\section*{Premises and conventions}

The self-energy is the energy-dependent term that, added to a mean-field Hamiltonian, turns its levels into the energies for removing or adding one electron in the interacting system. We derive it to second order in the electron interaction from four premises.

\begin{enumerate}
\item The nuclei are fixed, and the $N$ electrons are described in a finite orthonormal basis by a spin-independent Hamiltonian with a real pair interaction $w(1,2)=w(2,1)$.
\item The reference state $\Phi$ is a closed-shell Hartree--Fock determinant: each spatial orbital is real and is either doubly occupied or empty.
\item Every occupied orbital energy lies below every empty one.
\item The temperature is zero, and the interacting ground state $\Psi$ is the nondegenerate state that develops from $\Phi$ as the interaction is switched on.
\end{enumerate}

Indices $i,j$ denote occupied orbitals, $a,b$ empty ones, and $m,n,p,q,r,s$ either kind. Until Step 5 they label spin orbitals $\psi_p$. The operator $c_p^\dagger$ creates an electron in $\psi_p$ and $c_p$ removes one, with $\{c_p,c_q^\dagger\}=\delta_{pq}$ and $\{c_p,c_q\}=0$. Braces denote anticommutators and $[A,B]$ a commutator. With integration over position and spin, the two-electron integrals are
\begin{equation}
\begin{aligned}
\langle pq|rs\rangle&=\iint\psi_p^*(1)\psi_q^*(2)\,w(1,2)\,\psi_r(1)\psi_s(2)\,d1\,d2,\\
\langle pq\|rs\rangle&=\langle pq|rs\rangle-\langle pq|sr\rangle .
\end{aligned}
\end{equation}
The second integral changes sign when $p,q$ or $r,s$ are interchanged, and its complex conjugate is $\langle rs\|pq\rangle$.

Let $h_{pq}$ contain the kinetic energy and the attraction to the nuclei. We use canonical orbitals, which diagonalise the sum of $h$ and the mean field $v$:
\begin{equation}\label{eq:fock}
h_{pq}+v_{pq}=\varepsilon_p\delta_{pq},\qquad v_{pq}=\sum_i\langle pi\|qi\rangle .
\end{equation}
Adding and subtracting the mean field splits the Hamiltonian into $H=H_0+\lambda W$, with
\begin{equation}\label{eq:split}
\begin{aligned}
H_0&=\sum_p\varepsilon_p c_p^\dagger c_p,\\
W&=\frac14\sum_{mnrs}\langle mn\|rs\rangle c_m^\dagger c_n^\dagger c_sc_r-\sum_{mn}v_{mn}c_m^\dagger c_n .
\end{aligned}
\end{equation}
The parameter $\lambda$ counts orders, and the molecule corresponds to $\lambda=1$. By premise 3, $\Phi$ is the nondegenerate $N$-electron ground state of $H_0$, with eigenvalue $E_\Phi=\sum_i\varepsilon_i$. Nondegenerate perturbation theory in $\lambda$ therefore applies.

\section*{Green's function and self-energy}

Let $H\Psi=E\Psi$ with $\Psi$ normalised, and write $\langle\cdots\rangle$ for an expectation value in $\Psi$. The variable $\omega$ is an energy, taken off the real axis during the derivation so that all inverses exist. For two operators $A$ and $B$ define
\begin{equation}\label{eq:bracket}
\langle\!\langle A;B\rangle\!\rangle=\langle A\,\mathcal R_+B\rangle+\langle B\,\mathcal R_-A\rangle,\qquad
\mathcal R_\pm=\frac{1}{\omega\mp(H-E)} .
\end{equation}
The one-electron Green's function is the matrix $G_{pq}(\omega)=\langle\!\langle c_p;c_q^\dagger\rangle\!\rangle$.

In its first term an electron is added before $\mathcal R_+$ acts. Inserting the eigenstates of $N+1$ electrons thus gives poles at the addition energies $E^{N+1}_k-E$. In the same way the second term has poles at the removal energies $E-E^{N-1}_k$. The ionisation energy $E_{\rm I}$ is minus the highest removal pole, and the electron affinity $E_{\rm A}$ is minus the lowest addition pole. Their difference $E_{\rm I}-E_{\rm A}$ is the fundamental gap, the energy needed to move an electron from one molecule to a distant identical one.

At $\lambda=0$ an empty orbital contributes through the first term and an occupied orbital through the second, and both give $(G_0)_{pq}=\delta_{pq}/(\omega-\varepsilon_p)$. The self-energy $\Sigma$ is defined by the Dyson equation
\begin{equation}\label{eq:dyson}
G^{-1}(\omega)=G_0^{-1}(\omega)-\Sigma(\omega).
\end{equation}
In this convention the mean field belongs to $G_0$ and is excluded from $\Sigma$. Our target is $\Sigma^{(2)}$, the coefficient of $\lambda^2$ in $\Sigma$.

\section*{Step 1: equations of motion}

The definition of $\mathcal R_\pm$ implies $\omega\mathcal R_\pm=1\pm(H-E)\mathcal R_\pm$. Insert this in Eq.~\eqref{eq:bracket}. The two terms without a resolvent add up to $\langle\{A,B\}\rangle$. In the others, $H-E$ commutes with $\mathcal R_\pm$ and can be placed next to $A$. Because $(H-E)\Psi=0$, we have $\langle\Psi|A(H-E)=\langle\Psi|[A,H]$ and $-(H-E)A\Psi=[A,H]\Psi$. Placing $H-E$ next to $B$ instead gives a second identity of the same kind:
\begin{align}
\omega\langle\!\langle A;B\rangle\!\rangle&=\langle\{A,B\}\rangle+\langle\!\langle[A,H];B\rangle\!\rangle,\label{eq:left}\\
\omega\langle\!\langle A;B\rangle\!\rangle&=\langle\{A,B\}\rangle+\langle\!\langle A;[H,B]\rangle\!\rangle.\label{eq:right}
\end{align}

To use them we need $[c_p,H]$. The anticommutation rules give $[c_p,c_m^\dagger c_n]=\delta_{pm}c_n$ and
\begin{equation}
[c_p,c_m^\dagger c_n^\dagger c_sc_r]=(\delta_{pm}c_n^\dagger-\delta_{pn}c_m^\dagger)\,c_sc_r .
\end{equation}
By antisymmetry of the integrals the two terms contribute equally, which turns the factor $1/4$ in Eq.~\eqref{eq:split} into $1/2$. Hence $[c_p,H]=\varepsilon_pc_p+\lambda L_p$, where
\begin{equation}\label{eq:L}
L_p=[c_p,W]=\frac12\sum_{nrs}\langle pn\|rs\rangle c_n^\dagger c_sc_r-\sum_nv_{pn}c_n .
\end{equation}
The adjoint relation is $[H,c_q^\dagger]=\varepsilon_qc_q^\dagger+\lambda L_q^\dagger$.

\section*{Step 2: isolating the self-energy}

Apply Eq.~\eqref{eq:left} with $A=c_p$ and $B=c_q^\dagger$, and then Eq.~\eqref{eq:right} with $A=L_p$ and the same $B$:
\begin{equation}
\begin{aligned}
(\omega-\varepsilon_p)G_{pq}&=\delta_{pq}+\lambda\langle\!\langle L_p;c_q^\dagger\rangle\!\rangle,\\
(\omega-\varepsilon_q)\langle\!\langle L_p;c_q^\dagger\rangle\!\rangle&=S_{pq}+\lambda C_{pq}(\omega).
\end{aligned}
\end{equation}
Here $S_{pq}=\langle\{L_p,c_q^\dagger\}\rangle$ is static, meaning independent of $\omega$, and $C_{pq}=\langle\!\langle L_p;L_q^\dagger\rangle\!\rangle$ is dynamic. Substituting the second line into the first gives the matrix equation
\begin{equation}
G=G_0+G_0TG_0,\qquad T=\lambda S+\lambda^2C .
\end{equation}
Writing this as $G=G_0(1+TG_0)$ and inverting, we obtain from Eq.~\eqref{eq:dyson}
\begin{equation}\label{eq:sigmaT}
\Sigma=(1+TG_0)^{-1}T=T-TG_0T+\cdots .
\end{equation}
Both $S$ and $C$ still depend on $\lambda$ through the ground state and the resolvents, so their orders must be found next.

\section*{Step 3: the static term starts at third order}

Use $\{c_n^\dagger c_sc_r,c_q^\dagger\}=\delta_{rq}c_n^\dagger c_s-\delta_{sq}c_n^\dagger c_r$ in Eq.~\eqref{eq:L}. The two terms are again equal after summation. Since $v_{pq}$ is the same sum evaluated in $\Phi$,
\begin{equation}\label{eq:S}
S_{pq}=\sum_{ns}\langle pn\|qs\rangle\left(\langle c_n^\dagger c_s\rangle-\langle\Phi|c_n^\dagger c_s|\Phi\rangle\right).
\end{equation}
Thus $S$ is the change of the mean field caused by the change of the one-electron density matrix. It vanishes at $\lambda=0$, so there is no first-order self-energy.

The first-order correction $\Psi^{(1)}$ to the ground state consists of the excited determinants that $W$ couples to $\Phi$. A two-electron operator moves at most two electrons. For a single excitation $\Phi_i^a=c_a^\dagger c_i\Phi$, the Slater--Condon rules give
\begin{equation}
\langle\Phi_i^a|W|\Phi\rangle=\sum_j\langle aj\|ij\rangle-v_{ai}=0,
\end{equation}
which is Brillouin's theorem. Therefore $\Psi^{(1)}$ consists of double excitations. The operator $c_n^\dagger c_s$ moves at most one electron and cannot connect these to $\Phi$, so the density matrix has no first-order change.

It follows that $S=O(\lambda^2)$, and its contribution $\lambda S$ to $T$ is $O(\lambda^3)$. Then $T=O(\lambda^2)$, and the product $TG_0T$ in Eq.~\eqref{eq:sigmaT} is $O(\lambda^4)$. What remains at second order is
\begin{equation}\label{eq:C0}
\Sigma^{(2)}_{pq}(\omega)=C_{pq}(\omega)\big|_{\lambda=0}.
\end{equation}

\section*{Step 4: the dynamic term}

At $\lambda=0$ we replace $\Psi$, $H$ and $E$ by $\Phi$, $H_0$ and $E_\Phi$. Equation~\eqref{eq:bracket} then requires the two vectors $L_q^\dagger\Phi$ and $L_p\Phi$.

The three-operator part of $L_q^\dagger$ is $\frac12\sum_{nrs}\langle rs\|qn\rangle c_r^\dagger c_s^\dagger c_n$. Acting on $\Phi$, it must first remove an occupied orbital, $n=i$. If one of the creation operators refills $i$, the two ways of doing so cancel the factor $1/2$ and yield $\sum_{ai}\langle ai\|qi\rangle c_a^\dagger\Phi=\sum_av_{aq}c_a^\dagger\Phi$. The mean-field part of $L_q^\dagger$ cancels this vector. In the remaining terms both electrons enter empty orbitals, and the orderings $a,b$ and $b,a$ contribute equally:
\begin{equation}\label{eq:add}
L_q^\dagger\Phi=\sum_i\sum_{a<b}\langle ab\|qi\rangle\,c_a^\dagger c_b^\dagger c_i\Phi .
\end{equation}

In $L_p\Phi$ the two annihilation operators remove occupied orbitals $i$ and $j$. Refilling either of them yields $\sum_iv_{pi}c_i\Phi$, which the mean-field part cancels in the same way. This leaves
\begin{equation}\label{eq:rem}
L_p\Phi=\sum_a\sum_{i<j}\langle pa\|ij\rangle\,c_a^\dagger c_jc_i\Phi .
\end{equation}

The determinants in Eq.~\eqref{eq:add} have two particles and one hole. They are orthonormal eigenvectors of $H_0-E_\Phi$ with eigenvalues $\varepsilon_a+\varepsilon_b-\varepsilon_i$. Those in Eq.~\eqref{eq:rem} have two holes and one particle, with eigenvalues $\varepsilon_a-\varepsilon_i-\varepsilon_j$. Each resolvent therefore reduces to a number for each determinant. The products of two integrals are symmetric in the paired indices and vanish when these coincide, so each restricted sum equals half the unrestricted one. Equation~\eqref{eq:C0} becomes
\begin{equation}\label{eq:spinorb}
\begin{aligned}
\Sigma^{(2)}_{pq}(\omega)={}&\frac12\sum_{iab}\frac{\langle pi\|ab\rangle\langle ab\|qi\rangle}{\omega+\varepsilon_i-\varepsilon_a-\varepsilon_b}\\
&+\frac12\sum_{ija}\frac{\langle pa\|ij\rangle\langle ij\|qa\rangle}{\omega+\varepsilon_a-\varepsilon_i-\varepsilon_j}.
\end{aligned}
\end{equation}
This is the second-order self-energy in spin orbitals. Being a rational function, it continues to real $\omega$ away from its poles.

\section*{Step 5: summing over spin}

From now on indices label real spatial orbitals $\phi_p$, and we use the charge-density notation
\begin{equation}
(pq|rs)=\iint\phi_p(1)\phi_q(1)\,w(1,2)\,\phi_r(2)\phi_s(2)\,d^3r_1\,d^3r_2 .
\end{equation}
The interaction conserves the spin of each electron. In a nonzero term of Eq.~\eqref{eq:spinorb}, the three summed spin projections therefore fix the projection of $p$ and that of $q$ to the same value. The self-energy is diagonal in spin and, for a closed shell, equal for both directions.

Give $p$ spin up, and abbreviate the direct and exchange integrals of the first sum as $D_p=(pa|ib)$ and $X_p=(pb|ia)$. Three spin assignments give a nonzero integral:
\begin{equation}
\langle pi\|ab\rangle=
\begin{cases}
D_p-X_p, & (i,a,b)=(\uparrow,\uparrow,\uparrow),\\
D_p, & (i,a,b)=(\downarrow,\uparrow,\downarrow),\\
-X_p, & (i,a,b)=(\downarrow,\downarrow,\uparrow).
\end{cases}
\end{equation}
Including the prefactor $1/2$, the spin-summed numerator is
\begin{equation}\label{eq:num}
\begin{aligned}
&\tfrac12\left[(D_p-X_p)(D_q-X_q)+D_pD_q+X_pX_q\right]\\
&\qquad=\tfrac12D_p(2D_q-X_q)+\tfrac12X_p(2X_q-D_q).
\end{aligned}
\end{equation}
Interchanging the summation labels $a$ and $b$ swaps $D$ and $X$ and leaves the denominator unchanged. The two terms on the right thus have equal sums, and together they give $D_p(2D_q-X_q)$. The same argument applies to the second sum, with $D_p=(pi|aj)$, $X_p=(pj|ai)$ and the interchange of $i$ and $j$. Under premises 1 to 4, the closed-shell result is
\begin{equation}\label{eq:result}
\boxed{\begin{aligned}
\Sigma^{(2)}_{pq}(\omega)={}&\sum_{iab}\frac{(pa|ib)\,[2(qa|ib)-(qb|ia)]}{\omega+\varepsilon_i-\varepsilon_a-\varepsilon_b}\\
&+\sum_{ija}\frac{(pi|aj)\,[2(qi|aj)-(qj|ai)]}{\omega+\varepsilon_a-\varepsilon_i-\varepsilon_j}.
\end{aligned}}
\end{equation}

\section*{Step 6: from the self-energy to energy levels}

The second-order Dyson approximation sets $\lambda=1$ and replaces $\Sigma$ in Eq.~\eqref{eq:dyson} by $\Sigma^{(2)}$. The poles of $G$ are then the zeros of $\det(G_0^{-1}-\Sigma^{(2)})$. When $\Sigma^{(2)}$ is diagonal, each orbital has its own scalar equation, and linearising it about a root gives the residue, or spectral weight, $Z$:
\begin{equation}\label{eq:qp}
\omega=\varepsilon_p+\Sigma^{(2)}_{pp}(\omega),\qquad
Z=\left(1-\frac{d\Sigma^{(2)}_{pp}}{d\omega}\right)^{-1}.
\end{equation}

For $p=q$, the numerator in Eq.~\eqref{eq:num} equals $\frac14(D_p+X_p)^2+\frac34(D_p-X_p)^2$, which cannot be negative. Hence $d\Sigma^{(2)}_{pp}/d\omega\le0$ on the real axis and $0<Z\le1$. For $\omega$ between the highest occupied and lowest empty levels, ends included, premise 3 makes the first denominator in Eq.~\eqref{eq:result} negative and the second positive. At these frontier levels the first sum therefore acts downward and the second upward.

\section*{Illustration: the Pariser--Parr--Pople model of ethylene}

The model has two $\pi$ electrons in two orthonormal orbitals $\chi_1,\chi_2$, one on each carbon atom. Its parameters are a site energy $\alpha$, a hopping energy $t>0$, an on-site repulsion $U$ and an intersite repulsion $V$, with $U>V\ge0$. Two-electron integrals containing the product $\chi_1\chi_2$ are set to zero by definition of the model. With site occupations $n_k=n_{k\uparrow}+n_{k\downarrow}$ and one positive core charge per site,
\begin{equation}\label{eq:ppp}
\begin{aligned}
H={}&\alpha(n_1+n_2)-t\sum_\sigma(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma})\\
&+U(n_{1\uparrow}n_{1\downarrow}+n_{2\uparrow}n_{2\downarrow})+V(n_1-1)(n_2-1).
\end{aligned}
\end{equation}

\subsection*{Orbitals and self-energy}

The last term expands to $Vn_1n_2-V(n_1+n_2)+V$. The bonding and antibonding orbitals $\phi_{g,u}=(\chi_1\pm\chi_2)/\sqrt2$ thus have one-electron energies $h_{gg}=\alpha-V-t$ and $h_{uu}=\alpha-V+t$. Inside the integrals, $\phi_g^2$ and $\phi_u^2$ both reduce to $(\chi_1^2+\chi_2^2)/2$, and $\phi_g\phi_u$ is $(\chi_1^2-\chi_2^2)/2$. This gives
\begin{equation}
\begin{aligned}
(gg|gg)=(uu|uu)=(gg|uu)&=J=\tfrac12(U+V),\\
(gu|gu)&=K=\tfrac12(U-V),
\end{aligned}
\end{equation}
while $(gg|gu)=(uu|gu)=0$. With $g$ doubly occupied, Eq.~\eqref{eq:fock} is diagonal, with $\varepsilon_g=h_{gg}+J$ and $\varepsilon_u=h_{uu}+J+(J-K)$. Equivalently,
\begin{equation}
\varepsilon_{g,u}=\mu\mp\Delta,\qquad \mu=\alpha+\tfrac12U,\qquad \Delta=t+\tfrac12V .
\end{equation}

Each sum in Eq.~\eqref{eq:result} now has one term, with $i=j=g$ and $a=b=u$. The first numerator is $(pu|gu)(qu|gu)$, which equals $K^2$ for $p=q=g$ and zero otherwise. The second is $(pg|ug)(qg|ug)$, which equals $K^2$ for $p=q=u$ and zero otherwise. With $x=\omega-\mu$,
\begin{equation}\label{eq:model}
\Sigma^{(2)}_{gg}=\frac{K^2}{x-3\Delta},\qquad
\Sigma^{(2)}_{uu}=\frac{K^2}{x+3\Delta},\qquad
\Sigma^{(2)}_{gu}=0 .
\end{equation}

For $g$, Eq.~\eqref{eq:qp} reads $(x+\Delta)(x-3\Delta)=K^2$. Its roots are $x=\Delta\pm\Omega$, where $\Omega=\sqrt{4\Delta^2+K^2}$. The lower root tends to the Hartree--Fock level as $K\to0$ and is the removal pole. Writing it as $x=-\Delta-\delta$, we find
\begin{equation}\label{eq:shift}
\delta=\Omega-2\Delta=\frac{K^2}{\Omega+2\Delta},\qquad
Z=\frac12\left(1+\frac{2\Delta}{\Omega}\right).
\end{equation}
The upper root is a satellite with weight $1-Z$. The poles for $u$ follow from $x\to-x$, so
\begin{equation}\label{eq:IA}
E_{\rm I}=-\mu+\Delta+\delta,\qquad E_{\rm A}=-\mu-\Delta-\delta .
\end{equation}

\subsection*{Check by full diagonalisation}

The configurations $g^2$ and $u^2$ have energies $2\alpha+K\mp2t$ and are coupled by $K$. Their lower combination has $E=2\alpha+K-\Omega_t$, with $\Omega_t=\sqrt{4t^2+K^2}$. It lies below the remaining two-electron levels, $2\alpha$ and $2\alpha+U-V$, and contains $g^2$ with weight $Z_t=\frac12(1+2t/\Omega_t)$.

Removing a $g$ electron acts on the $g^2$ part and leaves a state of energy $\alpha-t$. Adding one acts on the $u^2$ part and gives a state of energy $3\alpha+U+t$. Equation~\eqref{eq:bracket} therefore yields
\begin{equation}\label{eq:full}
G_{gg}=\frac{Z_t}{x-t+V/2+\Omega_t}+\frac{1-Z_t}{x-t-V/2-\Omega_t}.
\end{equation}
For $u$ the corresponding energies are $\alpha+t$ and $3\alpha+U-t$, which again give poles mirrored in $x$. Equation~\eqref{eq:IA} thus holds with $\delta$ replaced by $\delta_t=K^2/(\Omega_t+2t)$. Inverting Eq.~\eqref{eq:full} gives $\Sigma_{gg}=x+\Delta-1/G_{gg}$ to all orders:
\begin{equation}
\Sigma_{gg}=\frac V2\left(1-\frac{2t}{\Omega_t}\right)+\frac{K^2\,(\Omega_t+V/2)^2}{\Omega_t^2\,(x-3t-Vt/\Omega_t)}.
\end{equation}

Up to a constant, $H_0+\lambda W$ is the model of Eq.~\eqref{eq:ppp} with $U$, $V$, $t$ and $\alpha$ replaced by $\lambda U$, $\lambda V$, $\Delta-\lambda V/2$ and $\mu-\lambda U/2$. Under this replacement $K$ becomes $\lambda K$, so the static term is $O(\lambda^3)$, as Step 3 requires. The dynamic term becomes $(\lambda K)^2/(x-3\Delta)+O(\lambda^3)$, which confirms Eq.~\eqref{eq:model}.

\subsection*{Numbers}

Take the assumed model parameters $\alpha=-11$ eV, $t=2.4$ eV, $U=11$ eV and $V=7$ eV; the results below belong to this model. They give $\mu=-5.50$ eV, $\Delta=5.90$ eV and $K=2.00$ eV. The frontier levels and their weights are as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
Method & $E_{\rm I}$ (eV) & $E_{\rm A}$ (eV) & Gap (eV) & Weight\\
\hline
Hartree--Fock & $11.40$ & $-0.40$ & $11.80$ & $1$\\
Second order & $11.57$ & $-0.57$ & $12.14$ & $0.993$\\
Full diagonalisation & $11.80$ & $-0.80$ & $12.60$ & $0.962$\\
\hline
\end{tabular}
\end{center}

The second-order self-energy lowers the occupied level and raises the empty one by $\delta=0.168$ eV each, so it widens the gap. Full diagonalisation gives $\delta_t=0.400$ eV. The two shifts are the same decreasing function, Eq.~\eqref{eq:shift}, evaluated at $\Delta=t+V/2$ and at $t$. They coincide for $V=0$, and for the assumed parameters the second-order shift is $42$\% of the full one.

The intersite repulsion $V$ runs from zero to $U$ in the figure, which shows both shifts at fixed $t=2.4$ eV and $U=11$ eV. They start from the common value 2.50 eV and fall to zero as $V\to U$, where the coupling $K$ vanishes. In between, $\Delta$ exceeds $t$, so the second-order shift is smaller than the full one and the gap is underestimated.

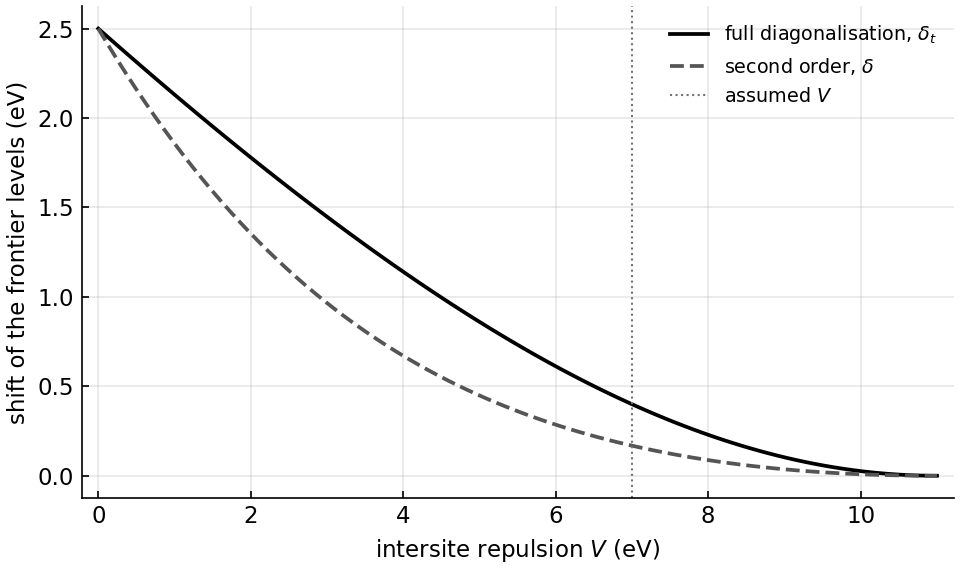

